# Direction of rafting in a compressed two-phase pillar

## Problem

A metal pillar in a chip stack carries a constant load along its axis $z$. Its lateral faces are free of load. The pillar is a model two-phase alloy: a matrix (m) holds coherent precipitates (p) that can coarsen into parallel plates, called rafts. Two families of plates compete:

- **N plates** lie normal to the load; their plate normal is along $z$.
- **P plates** lie parallel to the load; their plate normal is along $x$.

Both phases are isotropic and linearly elastic, with the same Poisson ratio. The misfit $\varepsilon$ is the stress-free linear strain of the precipitate relative to the matrix, equal in all directions. Tensile stress and extension count as positive.

| Quantity | Value | Status |
|---|---|---|
| Young's modulus of the matrix, $E_m$ | 100 GPa | assumed |
| Young's modulus of the precipitate, $E_p$ | 120 GPa | assumed |
| Poisson ratio of both phases, $\nu$ | 0.3 | assumed |
| Misfit, $\varepsilon$ | −0.002 | assumed |
| Axial stress, $\sigma$ | −150 MPa | given |
| Precipitate volume fraction in part (e), $f$ | 0.2 | given |

The plates are flat and so thin that their edges are neglected. In parts (a) to (d) they are dilute. The two families are compared at equal precipitate volume and equal interface energy, so that the elastic energy decides between them.

(a) Derive the energy change per plate volume, $g_N$ and $g_P$, when a plate of each family replaces matrix in the loaded pillar.

(b) Evaluate both energies and state which rafts are favoured in compression.

(c) Derive the criterion for the direction of rafting, and apply it to the same alloy in tension at the same stress magnitude.

(d) Find the compressive stress up to which the answer to (b) holds, and the result for equal moduli.

(e) Find the energy difference per alloy volume at the volume fraction $f$, with the plates of each family stacked as parallel layers.

## Solution

### (a) Energies of the two plates

Define the relative modulus difference $m$ by $E_p=(1+m)E_m$. Here

$m$ = 120 GPa / 100 GPa − 1 = 0.200.

**Energy to be compared.** At constant load, the relevant energy is the stored elastic energy minus the work of the load. Per alloy volume, with a small plate fraction $f$, it is

$$G=f\,(W_p-\sigma e^p_{zz})+(1-f)(W_m-\sigma e^m_{zz}),$$

where $W$ is the stored energy density and $e$ the total strain. Without plates the matrix strains are

$$e^m_{zz}=\frac{\sigma}{E_m},\qquad e^m_{xx}=e^m_{yy}=-\frac{\nu\sigma}{E_m}.$$

At these strains $W_m-\sigma e^m_{zz}$ is stationary and equals $-\sigma^2/(2E_m)$. The plates shift the matrix strains by an amount of order $f$, which changes $G$ at order $f^2$. To first order in $f$, the matrix strains can therefore be kept, and the energy change per plate volume is

$$g=W_p-\sigma e^p_{zz}+\frac{\sigma^2}{2E_m}.$$

**N plate.** Force balance across the flat faces gives $\sigma^p_{zz}=\sigma$. Coherency makes the in-plane strains of plate and matrix equal. With the equal in-plane stresses $\sigma^p_{xx}=\sigma^p_{yy}=s_N$,

$$\varepsilon+\frac{(1-\nu)s_N-\nu\sigma}{E_p}=-\frac{\nu\sigma}{E_m}
\quad\Rightarrow\quad
s_N=-\frac{m\nu\sigma+E_p\varepsilon}{1-\nu}.$$

The stored energy density and the axial strain are

$$W_p=\frac{\sigma^2+2(1-\nu)s_N^2-4\nu\sigma s_N}{2E_p},\qquad
e^p_{zz}=\varepsilon+\frac{\sigma-2\nu s_N}{E_p}.$$

In $g$ the terms in $\sigma s_N$ cancel, which leaves

$$g_N=\frac{(1-\nu)s_N^2}{E_p}-\sigma\varepsilon+\frac{\sigma^2}{2E_m}-\frac{\sigma^2}{2E_p}.$$

**P plate.** The faces carry no normal stress, so $\sigma^p_{xx}=0$. The in-plane directions are $y$ and $z$. Coherency fixes the elastic strains there:

$$\eta_z=\frac{\sigma}{E_m}-\varepsilon,\qquad \eta_y=-\frac{\nu\sigma}{E_m}-\varepsilon.$$

The plate is in plane stress, and its axial strain is $e^p_{zz}=\sigma/E_m$. Hence

$$g_P=\frac{E_p}{2(1-\nu^2)}\left(\eta_z^2+\eta_y^2+2\nu\eta_z\eta_y\right)-\frac{\sigma^2}{2E_m}.$$

Inserting the strains gives

$$g_P=\frac{E_p\varepsilon^2}{1-\nu}-(1+m)\sigma\varepsilon+\frac{m\sigma^2}{2E_m}.$$

### (b) Values in compression

**N plate.** The in-plane stress is

$s_N$ = −[0.200 × 0.3 × (−150 MPa) + (120 GPa) × (−0.002)] / (1 − 0.3) = 356 MPa.

The terms of $g_N$ are

- $(1-\nu)s_N^2/E_p$ = 738 kJ/m³
- $-\sigma\varepsilon$ = −(−150 MPa) × (−0.002) = −300 kJ/m³
- $\sigma^2/(2E_m)-\sigma^2/(2E_p)$ = 18.8 kJ/m³

Their sum is $g_N$ = 457 kJ/m³.

**P plate.** The terms of $g_P$ are

- $E_p\varepsilon^2/(1-\nu)$ = 686 kJ/m³
- $-(1+m)\sigma\varepsilon$ = −360 kJ/m³
- $m\sigma^2/(2E_m)$ = 22.5 kJ/m³

Their sum is $g_P$ = 348 kJ/m³.

The difference is $g_N-g_P$ = 109 kJ/m³. The P plate has the lower energy. **In compression this alloy is driven towards P rafts, whose planes contain the load axis.**

### (c) Criterion, and the same alloy in tension

Expand $g_N$ in powers of misfit and stress:

$$g_N=\frac{E_p\varepsilon^2}{1-\nu}+\left(\frac{2m\nu}{1-\nu}-1\right)\sigma\varepsilon+\frac{m^2\nu^2\sigma^2}{(1-\nu)E_p}+\frac{m\sigma^2}{2E_p}.$$

The terms in $\varepsilon^2$ are the same for both plates: without a load, neither family is preferred. The cross terms in $\sigma\varepsilon$ differ by

$$\Delta_\times=\sigma\varepsilon\left(\frac{2m\nu}{1-\nu}-1+1+m\right)=\sigma\varepsilon m\,\frac{1+\nu}{1-\nu}.$$

The terms in $\sigma^2$ differ by

$$\Delta_2=\frac{m^2\sigma^2}{E_p}\left(\frac{\nu^2}{1-\nu}-\frac12\right)
=-\frac{m^2\sigma^2(1+\nu)(1-2\nu)}{2(1-\nu)E_p}.$$

Together, for $m\neq0$ and $\varepsilon\neq0$,

$$g_N-g_P=\sigma\varepsilon m\,\frac{1+\nu}{1-\nu}\left(1-\frac{\sigma}{\sigma_0}\right),\qquad
\sigma_0=\frac{2E_p\varepsilon}{m(1-2\nu)}.$$

For $0<\nu<1/2$, $\sigma_0$ has the sign of $\varepsilon m$. This gives the criterion:

- If $\sigma\varepsilon m<0$, then $\sigma/\sigma_0<0$, the bracket exceeds 1, and N rafts are favoured.
- If $\sigma\varepsilon m>0$ and $|\sigma|<|\sigma_0|$, P rafts are favoured.

For $|\sigma|<|\sigma_0|$ the four sign combinations of the material parameters give:

| Misfit | Precipitate | Compression | Tension |
|---|---|---|---|
| $\varepsilon<0$ | stiffer, $m>0$ | P | N |
| $\varepsilon<0$ | softer, $m<0$ | N | P |
| $\varepsilon>0$ | stiffer, $m>0$ | N | P |
| $\varepsilon>0$ | softer, $m<0$ | P | N |

The pillar belongs to the first row. For its compressive load,

$\Delta_\times$ = (−150 MPa) × (−0.002) × 0.200 × (1 + 0.3) / (1 − 0.3) = 111 kJ/m³,

$\Delta_2$ = −2.79 kJ/m³.

Their sum, 109 kJ/m³, agrees with part (b).

In tension at 150 MPa, $\Delta_\times$ changes sign and $\Delta_2$ does not:

$g_N-g_P$ = −111 kJ/m³ + (−2.79 kJ/m³) = −114 kJ/m³.

**In tension the same alloy is driven towards N rafts.**

The energies $g_N$ and $g_P$ of the two plates are compared as functions of the axial stress, with $E_m$ = 100 GPa, $E_p$ = 120 GPa, $\nu$ = 0.3 and $\varepsilon$ = −0.002 held fixed. The curves cross at zero load. In the plotted range the P plate has the lower energy on the compressive side and the N plate on the tensile side.

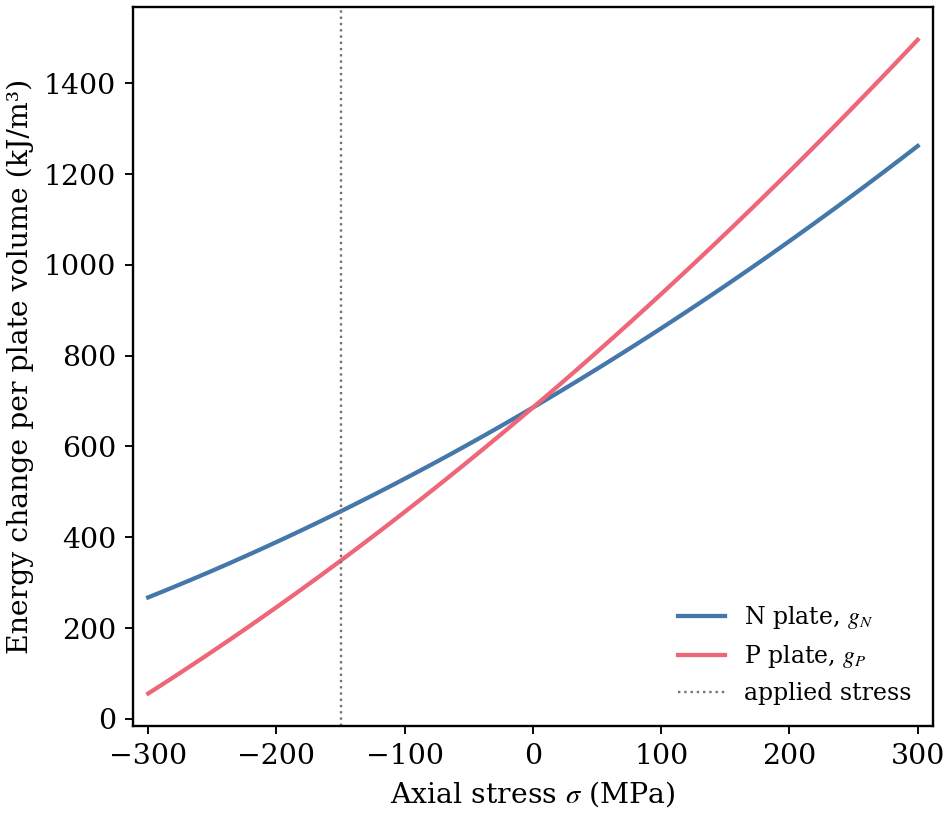

### (d) Limiting stress and equal moduli

The difference vanishes at $\sigma=\sigma_0$:

$\sigma_0$ = 2 × (120 GPa) × (−0.002) / [0.200 × (1 − 2 × 0.3)] = −6.00 GPa.

Within this linear elastic model, P rafts are favoured in compression as long as the stress magnitude is below 6.00 GPa. The applied stress is 2.50 % of $\sigma_0$. Beyond $\sigma_0$ the term $\Delta_2$ outweighs $\Delta_\times$, and N plates have the lower energy.

For equal moduli, $m=0$, both $\Delta_\times$ and $\Delta_2$ vanish. The load then drives no rafting in either direction, whatever the misfit.

### (e) Finite volume fraction

Let layers of precipitate and matrix alternate, with volume fractions $f$ and $1-f$. The energy per alloy volume, $G$, is quadratic in $\varepsilon$ and $\sigma$, so it has three parts.

**Terms in $\varepsilon^2$.** Without a load, a rotation turns one stack into the other. These terms are equal and drop out.

**Terms in $\sigma\varepsilon$.** In equilibrium $G$ is stationary with respect to the displacements. Its derivative with respect to $\varepsilon$ can therefore be taken at fixed displacements:

$$\frac{\partial G}{\partial\varepsilon}=-f\left(\sigma^p_{xx}+\sigma^p_{yy}+\sigma^p_{zz}\right).$$

The cross term is $\varepsilon$ times this derivative at $\varepsilon=0$. It needs the plate stresses that the load alone produces.

In the P stack both phases have the same axial strain, and the equal Poisson ratios make the lateral strains match. The plate stress is uniaxial:

$$\sigma^p_{zz}=\frac{(1+m)\sigma}{1+fm}.$$

In the N stack $\sigma^p_{zz}=\sigma$. The in-plane stresses average to zero, so the matrix carries $-f s/(1-f)$ when the plate carries $s$. Equal in-plane strains then give

$$s=-\frac{m\nu\sigma(1-f)}{(1-\nu)(1+fm)}.$$

The cross terms differ by

$$f\sigma\varepsilon\left[\frac{1+m}{1+fm}-1+\frac{2m\nu(1-f)}{(1-\nu)(1+fm)}\right]
=\frac{f(1-f)}{1+fm}\,\Delta_\times.$$

**Terms in $\sigma^2$.** At $\varepsilon=0$ the stored energy is half the work of the load, so $G=-\sigma\bar e_{zz}/2$ with the mean axial strain $\bar e_{zz}$. The two stacks have

$$\bar e^P_{zz}=\frac{\sigma}{E_m(1+fm)},\qquad
\bar e^N_{zz}=\frac{\sigma}{E_m}\left[\frac{1+m-fm}{1+m}-\frac{2\nu^2m^2f(1-f)}{(1-\nu)(1+m)(1+fm)}\right].$$

Subtracting and multiplying by $-\sigma/2$ gives

$$-\frac{\sigma^2m^2f(1-f)}{2E_p(1+fm)}\left(1-\frac{2\nu^2}{1-\nu}\right)=\frac{f(1-f)}{1+fm}\,\Delta_2.$$

**Result.** Both parts carry the same factor:

$$G_N-G_P=\frac{f(1-f)}{1+fm}\,(g_N-g_P).$$

The factor is positive for $0<f<1$ and $m>-1$. The favoured direction and the limiting stress $\sigma_0$ are therefore independent of $f$ in the layered model. For small $f$ the factor tends to $f$, which recovers the dilute result.

For the compressed pillar the factor is

0.2 × (1 − 0.2) / (1 + 0.2 × 0.200) = 0.154,

and the energy difference per alloy volume is

$G_N-G_P$ = 0.154 × 109 kJ/m³ = 16.7 kJ/m³.

### Answers

| Load | $g_N-g_P$ per plate volume | Favoured rafts |
|---|---|---|
| Compression, −150 MPa | 109 kJ/m³ | P, parallel to the load |
| Tension, 150 MPa | −114 kJ/m³ | N, normal to the load |